# Which exponents for helium 1s2p ³P fine structure?

Choose by what the orbitals are for. With one antisymmetrised 1s2p product, radial parts $e^{-ar}$ and $r\,e^{-\zeta r}$, and first-order magnetic terms, you have two exponents to set and two measured intervals between the levels $E_J$. A pair that fits both exists. Before adopting it, check its price in panel (c), where the green lines show the energy above the variational minimum.

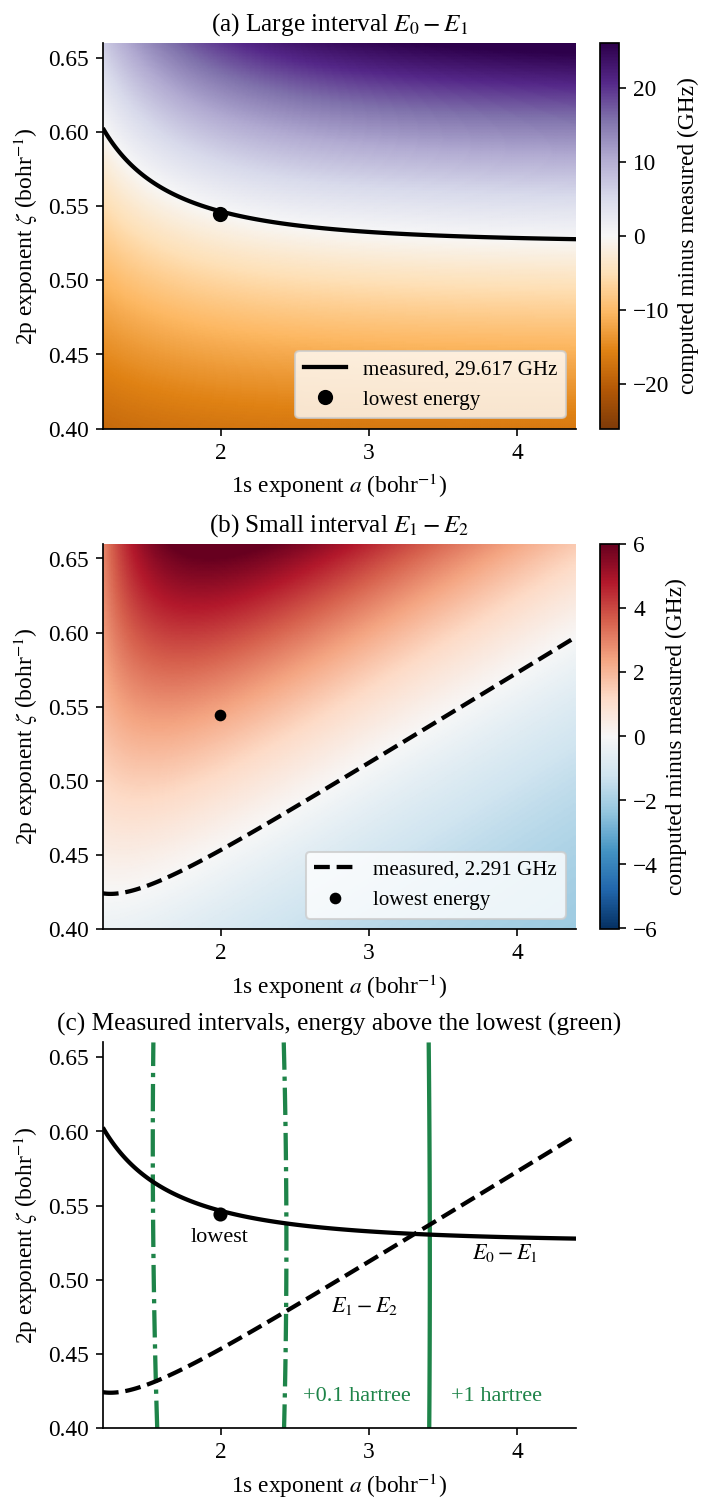

## Price the exact fit

Read $a$ where the solid and dashed black curves cross. The green lines are almost vertical, so the cost comes nearly all from the 1s electron. For a 1s function at nuclear charge 2, the energy is $a^2/2-2a$, which lies above its minimum by

$$\Delta E \approx \frac{(a-2)^2}{2}\ \text{hartree}.$$

Test this on the right-hand dash-dotted line: $a\approx2.45$ gives 0.10 hartree, as labelled. Now insert your crossing value. The whole atom is bound by only 2.13 hartree in this model, so I'd reject that pair: it buys two intervals with a badly over-contracted core.

## Pick the setting

- **Large interval only:** keep $a=2.0$ and take $\zeta$ from the solid curve, which passes through the upper part of the dot. The energy hardly changes.
- **General-purpose orbitals:** use the dot itself. Its colour in (b) warns you that the small interval comes out about 2 GHz too large, roughly double the measured one.
- **Small interval only:** at $a=2.0$, dropping to the dashed curve is cheap in energy. But find the same point in (a): the large interval is now about 12 GHz too small.
- **Both intervals:** change the wave function. Between the dash-dotted lines the black curves never meet, so no pair there fits both. A correlated function containing the electron-electron distance gives 29.56 and 2.31 GHz, with an energy *below* the dot's and no fitting to the intervals.